\section*{Quadratic H-theorem for a discretised scattering operator}

\subsection*{1. Premises and conventions}

Electrons occupy subbands $r=1,2,\dots$ of a silicon inversion layer. The following premises hold throughout.

\begin{itemize}
\item The layer is homogeneous in its plane, no field drives the carriers along it, and the subband edges $\varepsilon_r$ are fixed in time. Scattering alone changes the distribution.
\item The occupation $f_r(E,t)\ge 0$ depends on the subband and on the total energy $E\ge\varepsilon_r$. Pauli factors $1-f$ are set to 1, so that scattering is linear in $f$.
\item The density of states per area and energy, $g_r>0$, is constant above $\varepsilon_r$ (parabolic subband) and includes spin and valley degeneracy.
\item The phonons have a single energy $\hbar\omega$ and stay in equilibrium at the lattice temperature $T$. Their mean number per mode is $N_{\rm ph}=1/(e^{\hbar\omega/k_BT}-1)$.
\item The coupling $C_{rs}=C_{sr}\ge 0$ is independent of energy. It contains the squared matrix element, the subband overlap, and the spin and valley selection factors.
\end{itemize}

In $S_{rs}(E,E')$ the final state stands first. Emission and absorption give
\begin{equation}
S_{rs}(E,E')=C_{rs}\left[(N_{\rm ph}+1)\,\delta(E'-E-\hbar\omega)+N_{\rm ph}\,\delta(E'-E+\hbar\omega)\right],
\end{equation}
and the balance of gain and loss reads
\begin{equation}
g_r\frac{\partial f_r(E)}{\partial t}=\sum_s\int dE'\,g_rg_s\left[S_{rs}(E,E')f_s(E')-S_{sr}(E',E)f_r(E)\right].
\end{equation}

\subsection*{2. Detailed balance before discretisation}

The definition of $N_{\rm ph}$ gives $N_{\rm ph}+1=N_{\rm ph}\,e^{\hbar\omega/k_BT}$. Multiply $S_{rs}(E,E')$ by $e^{-E'/k_BT}$. In the emission term $E'=E+\hbar\omega$, hence
\begin{equation}
(N_{\rm ph}+1)\,e^{-E'/k_BT}=N_{\rm ph}\,e^{-E/k_BT}.
\end{equation}
In the absorption term the factor is $N_{\rm ph}e^{-E'/k_BT}$ with $E'=E-\hbar\omega$. Both terms thus carry the Boltzmann factor of the lower of the two energies:
\begin{equation}
S_{rs}(E,E')\,e^{-E'/k_BT}=C_{rs}N_{\rm ph}\,e^{-\min(E,E')/k_BT}\left[\delta(E'-E-\hbar\omega)+\delta(E'-E+\hbar\omega)\right].
\end{equation}
The right-hand side is unchanged when $(r,E)$ and $(s,E')$ are exchanged.

\subsection*{3. A discretisation that keeps the symmetry}

Divide each subband into finitely many energy cells up to a common ceiling. Cell $i$ belongs to subband $r_i$ and covers the interval $I_i$. Transitions across the ceiling are removed in both directions. Within a cell the ansatz is
\begin{equation}
f_{r_i}(E,t)=A\,u_i(t)\,e^{-E/k_BT},\qquad E\in I_i ,
\end{equation}
with a constant $A>0$. The carrier density in the cell is then
\begin{equation}
n_i=\int_{I_i}g_{r_i}f_{r_i}\,dE=u_i\,n_i^{\rm eq},\qquad n_i^{\rm eq}=A\,g_{r_i}\int_{I_i}e^{-E/k_BT}dE>0 .
\end{equation}
Choose $A$ so that $\sum_i n_i^{\rm eq}=n_s$, the total carrier density of the initial state.

Insert the ansatz into the balance equation and integrate over $I_i$. The gain from cell $j$ is $K_{ij}u_j$, with
\begin{equation}
K_{ij}=A\,g_{r_i}g_{r_j}\int_{I_i}dE\int_{I_j}dE'\,S_{r_ir_j}(E,E')\,e^{-E'/k_BT}.
\end{equation}
The loss to cell $j$ is $K_{ji}u_i$. By the symmetry of Section 2, $K_{ij}=K_{ji}\ge 0$. Integrating out the delta functions gives
\begin{equation}
K_{ij}=A\,g_{r_i}g_{r_j}C_{r_ir_j}N_{\rm ph}\,(J_{ij}+J_{ji}),\qquad
J_{ij}=\int_{E\in I_i,\;E+\hbar\omega\in I_j}e^{-E/k_BT}dE .
\end{equation}
The rate from cell $j$ to cell $i$ is $W_{ij}=K_{ij}/n_j^{\rm eq}$. Therefore
\begin{equation}
W_{ij}\,n_j^{\rm eq}=K_{ij}=K_{ji}=W_{ji}\,n_i^{\rm eq}
\end{equation}
holds on any energy mesh, including one whose spacing does not divide $\hbar\omega$.

\subsection*{4. The theorem}

\textbf{Statement.} Let $n_i^{\rm eq}>0$ and $W_{ij}n_j^{\rm eq}=K_{ij}=K_{ji}\ge 0$, and let
\begin{equation}
\frac{dn_i}{dt}=\sum_j\left(W_{ij}n_j-W_{ji}n_i\right).
\end{equation}
Then $\sum_i n_i$ is conserved, and with $u_i=n_i/n_i^{\rm eq}$
\begin{equation}
\sum_i u_i\frac{dn_i}{dt}=-D(u)\le 0,\qquad D(u)=\frac12\sum_{i,j}K_{ij}(u_i-u_j)^2 .
\end{equation}

\textbf{Conservation.} Sum the master equation over $i$. Exchanging the names $i$ and $j$ in the loss term turns it into the gain term, so the two double sums cancel.

\textbf{Dissipation.} Since $W_{ij}n_j=K_{ij}u_j$ and $W_{ji}n_i=K_{ji}u_i=K_{ij}u_i$,
\begin{equation}
\frac{dn_i}{dt}=\sum_jK_{ij}(u_j-u_i).
\end{equation}
Multiply by $u_i$ and sum. The same double sum with $i$ and $j$ exchanged has the same value because $K_{ij}=K_{ji}$. The mean of the two forms is
\begin{equation}
\sum_iu_i\frac{dn_i}{dt}=\frac12\sum_{i,j}K_{ij}\left[u_i(u_j-u_i)+u_j(u_i-u_j)\right]
=-\frac12\sum_{i,j}K_{ij}(u_i-u_j)^2 .
\end{equation}
Each term of the last sum is non-negative because $K_{ij}\ge 0$. This proves the statement.

\textbf{The decaying functional.} The $n_i^{\rm eq}$ are constant in time, so the left-hand side is a time derivative:
\begin{equation}
H=\frac12\sum_i\frac{n_i^2}{n_i^{\rm eq}},\qquad \frac{dH}{dt}=-D(u)\le 0 .
\end{equation}
With $\sum_i n_i=\sum_i n_i^{\rm eq}=n_s$, expanding the square gives
\begin{equation}
X=\frac12\sum_i n_i^{\rm eq}(u_i-1)^2=H-\frac{n_s}{2}.
\end{equation}
Thus $H\ge n_s/2$, with equality if and only if $n_i=n_i^{\rm eq}$ in every cell.

\textbf{Stationary case.} $D(u)=0$ if and only if $u_i=u_j$ for every pair with $K_{ij}>0$. If such pairs connect all cells, $u$ is constant, and conservation of $n_s$ fixes it to 1.

\subsection*{5. Decay rate}

Let the cells be connected. Define the matrices $L$ and $M$ by
\begin{equation}
L_{ij}=\delta_{ij}\sum_kK_{ik}-K_{ij},\qquad M_{ij}=\delta_{ij}n_i^{\rm eq}.
\end{equation}
Then $dn/dt=-Lu$ and $D(u)=u^{T}Lu$. The symmetric matrix $M^{-1/2}LM^{-1/2}$ has non-negative eigenvalues, which are those of $Lv=\lambda Mv$. The value $\lambda=0$ belongs to constant $v$ alone, so the next eigenvalue $\lambda_2$ is positive.

The vector with entries $u_i-1$ satisfies $\sum_in_i^{\rm eq}(u_i-1)=0$ and is therefore $M$-orthogonal to the constant vector. Expanding it in the remaining eigenvectors gives $D(u)\ge 2\lambda_2X$. With $dX/dt=dH/dt=-D(u)$ it follows that
\begin{equation}
X(t)\le X(0)\,e^{-2\lambda_2t}.
\end{equation}

\subsection*{6. The implicit time step}

The backward Euler step of length $\Delta t>0$ is
\begin{equation}
n_i^{m+1}-n_i^m=\Delta t\sum_jK_{ij}(u_j^{m+1}-u_i^{m+1}),
\quad\text{or}\quad (M+\Delta t\,L)\,u^{m+1}=n^m .
\end{equation}
The matrix is positive definite, so the step has one solution. Summing over $i$ shows that the step conserves $\sum_in_i$. Multiply by $u_i^{m+1}$, sum, and use $a(a-b)=\frac12[a^2-b^2+(a-b)^2]$ with $a=n_i^{m+1}$ and $b=n_i^m$:
\begin{equation}
H^{m+1}-H^m=-\Delta t\,D(u^{m+1})-\frac12\sum_i\frac{(n_i^{m+1}-n_i^m)^2}{n_i^{\rm eq}}\le 0 .
\end{equation}
The functional decreases or stays constant for every $\Delta t>0$.

The step also keeps bounds on $u$. In a cell where $u^{m+1}$ is largest, each term $K_{ij}(u_j^{m+1}-u_i^{m+1})$ is at most zero, so $u_i^{m+1}\le u_i^m$. In a cell where it is smallest the signs reverse, so $u_i^{m+1}\ge u_i^m$. Non-negative densities stay non-negative, and the largest $u$ does not grow.

\subsection*{7. Numerical illustration: two subbands}

Take a model inversion layer at 300~K with an assumed phonon energy $\hbar\omega$ of 60~meV. Two subbands have edges $\varepsilon_1=0$ and $\varepsilon_2=\delta$, with an assumed spacing $\delta$ of 40~meV. The energy cells also have width $\delta$, and the ceiling lies at $3\delta$. Hence $\hbar\omega=3\delta/2$, and there are five cells, listed in the table below.

Both subbands have the same assumed density of states $g$ of 1.5~eV$^{-1}$\,nm$^{-2}$. The products $\Gamma_{rs}=gC_{rs}$ are assumed to be 2~ps$^{-1}$ within a subband and 1~ps$^{-1}$ between subbands. The assumed carrier density $n_s$ is 0.0001~nm$^{-2}$. All results below belong to this model.

With $w_i=\int_{I_i}e^{-E/k_BT}dE/k_BT$ and $Z=\sum_iw_i$, the normalisation gives $Ag=n_s/(Zk_BT)$ and
\begin{equation}
n_i^{\rm eq}=\frac{n_sw_i}{Z},\qquad K_{ij}=\frac{n_sN_{\rm ph}}{Z}\,\Gamma_{r_ir_j}\,\frac{J_{ij}+J_{ji}}{k_BT}.
\end{equation}
A phonon links the lowest energy interval to the middle one for lower energies in $[0,\delta/2)$, and to the highest one for $[\delta/2,\delta)$. It links the middle interval to the highest one for $[\delta,3\delta/2)$. The corresponding values of $(J_{ij}+J_{ji})/k_BT$ are
\begin{equation}
j_a=1-e^{-\delta/2k_BT},\quad j_b=e^{-\delta/2k_BT}-e^{-\delta/k_BT},\quad j_c=e^{-\delta/k_BT}-e^{-3\delta/2k_BT}.
\end{equation}
Here $N_{\rm ph}$ is 0.109, and $j_a$, $j_b$, $j_c$ are 0.539, 0.249 and 0.115. Cell 1 is linked to every other cell, so the cells are connected.

\textbf{Initial dissipation.} At $t=0$ all carriers are in cell 4, the lowest cell of the upper subband. Then $u_4=Z/w_4$, the other $u_i$ vanish, and
\begin{equation}
D(u)=u_4^2\,(K_{14}+K_{34}+K_{45}).
\end{equation}
This gives $H/n_s$ equal to 3.56 and $-(dH/dt)/n_s$ equal to 4.09~ps$^{-1}$. The eigenvalue $\lambda_2$ is 0.579~ps$^{-1}$.

\textbf{One implicit step.} A backward Euler step of 0.5~ps gives the last column.

\begin{center}
\begin{tabular}{cccccc}
cell & subband & energies & $n_i^{\rm eq}/n_s$ & $n_i^0/n_s$ & $n_i^1/n_s$\\
\hline
1 & 1 & $[0,\delta)$ & 0.660 & 0 & 0.145\\
2 & 1 & $[\delta,2\delta)$ & 0.140 & 0 & 0.0150\\
3 & 1 & $[2\delta,3\delta)$ & 0.0299 & 0 & 0.0156\\
4 & 2 & $[\delta,2\delta)$ & 0.140 & 1 & 0.792\\
5 & 2 & $[2\delta,3\delta)$ & 0.0299 & 0 & 0.0326
\end{tabular}
\end{center}

The last column sums to 1 before rounding. The functional $H/n_s$ falls from 3.56 to 2.27, above its equilibrium value of $1/2$. Of this decrease, 1.10 comes from $\Delta t\,D(u^1)/n_s$ and 0.192 from the squared increments of the implicit step.

A single implicit step lowers $H/n_s$ at every step length shown, and for long steps the value approaches $1/2$ from above. It falls more slowly than under the exact evolution of the master equation over the same time. Both curves are plotted against $\Delta t$ for the initial state with all carriers in cell 4, with $T$ = 300 K, $\hbar\omega$ = 60 meV, $\delta$ = 40 meV and $\Gamma_{rs}$ of 2 ps$^{-1}$ within a subband and 1 ps$^{-1}$ between subbands held fixed.

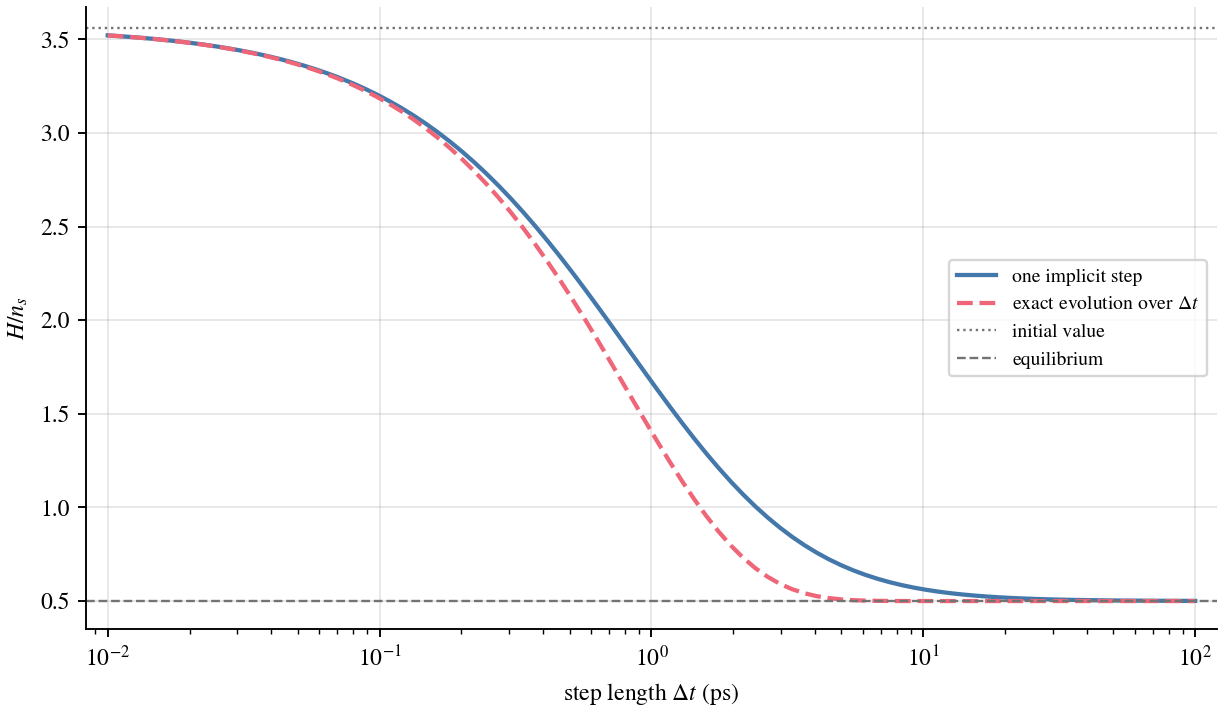

\textbf{Occupation.} The largest $u$ does not grow, so $f\le A\,u_4(0)=n_s/(g\,k_BT\,w_4)$ after every implicit step. This bound is 0.0154, which limits the omitted Pauli blocking to that fraction of each rate.